## Mode waists from two gap readings

I want the two waists of an elliptical mode shared by a laser and a silicon guide in a flip-chip joint. These coupling efficiencies are made for the exercise, with facet reflections removed:

| Gap $z_j$ / nm | Efficiency $\eta_j$ |
|---|---|
| 2000 | 0.922 |
| 10000 | 0.399 |

Each efficiency has an independent standard uncertainty $u=$ 0.001. The vacuum wavelength is 1550 nm, and I take an assumed gap index $n=$ 1.

### Model

I take identical, aligned Gaussian modes with flat phase fronts at their facets, and scalar paraxial propagation in a uniform gap. The waist $w_i$ is the $1/e$ field radius along principal axis $i=x,y$, and $z_i=\pi n w_i^2/\lambda$. With time factor $e^{-i\omega t}$ and the common phase $e^{ikz}$ removed, the normalised field along one axis is

$$u_i(x,z)=\left(\frac{2}{\pi w_i^2}\right)^{1/4}\frac{1}{\sqrt{1+iz/z_i}}\exp\!\left[-\frac{x^2}{w_i^2(1+iz/z_i)}\right].$$

Its overlap with the receiving mode $u_i(x,0)$ is a Gaussian integral equal to $(1+iz/2z_i)^{-1/2}$. Squaring the modulus and multiplying the axes gives

$$\eta=\prod_{i=x,y}\left[1+\left(\frac{z}{2z_i}\right)^2\right]^{-1/2}.$$

For a circular mode, $z_x=z_y=z_R$, this becomes $1/[1+(z/2z_R)^2]$.

### Inversion

I set $a_i=1/(4z_i^2)$, so that $\eta^{-2}=(1+a_xz^2)(1+a_yz^2)$. Then

$$Y_j\equiv\frac{\eta_j^{-2}-1}{z_j^2}=S+Pz_j^2,\qquad S=a_x+a_y,\quad P=a_xa_y.$$

Two gaps fix this line. With $\Delta=z_2^2-z_1^2$,

$$P=\frac{Y_2-Y_1}{\Delta},\qquad S=Y_1-Pz_1^2,\qquad a_{x,y}=\frac{S\pm\sqrt{S^2-4P}}{2}.$$

I call the narrow axis $x$, which takes the plus sign. Since $\eta$ is symmetric in the axes, the data cannot say which one is vertical on the chip. From $w_i^2=\lambda/(2\pi n\sqrt{a_i})$ I get

- $w_x=$ 1100 nm
- $w_y=$ 2296 nm

The loss in decibels splits into $5\log_{10}(1+a_iz^2)$ per axis. At the 2000 nm gap, $x$ contributes 0.334 dB and $y$ contributes 0.0189 dB.

The elliptical mode passes through both readings, whereas a circular mode matched to the short-gap reading alone falls below the long-gap one. The curves show the efficiency against the gap at a wavelength of 1550 nm and $n=$ 1, with the two waists above for the elliptical mode and a single waist of 1302 nm for the circular one. At 10000 nm the circular mode would give 0.321 instead of the 0.399 in the table.

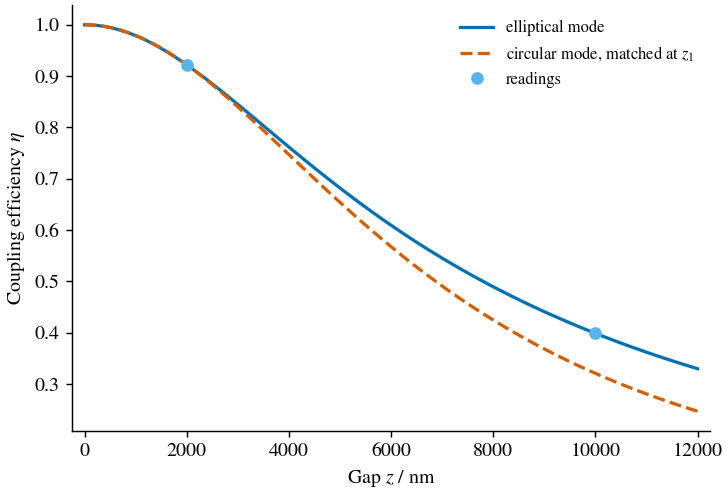

### Errors

Differentiating $a_i^2-Sa_i+P=0$ and inserting $dS$ and $dP$ gives

$$da_x=\frac{(1+a_xz_2^2)\,dY_1-(1+a_xz_1^2)\,dY_2}{(a_x-a_y)\Delta},$$

and $da_y$ follows by exchanging $x$ and $y$. With $dY_j=-g_j\,d\eta_j$, $g_j=2/(\eta_j^3z_j^2)$ and $dw_i/w_i=-da_i/(4a_i)$, the independent errors add in quadrature to first order:

$$\frac{u(w_i)}{w_i}=\frac{u\sqrt{[(1+a_iz_2^2)g_1]^2+[(1+a_iz_1^2)g_2]^2}}{4a_i(a_x-a_y)\Delta}.$$

I find $u(w_x)=$ 5.8 nm and $u(w_y)=$ 58 nm. The wide waist has the larger relative uncertainty, and the short-gap reading contributes more than the long-gap reading to both.

A gap-scale error acts differently. If both gaps are multiplied by $\kappa$ at fixed efficiencies, each $a_i$ scales as $\kappa^{-2}$ and each waist as $\sqrt{\kappa}$. A small common fractional gap error therefore enters both waists at half its size.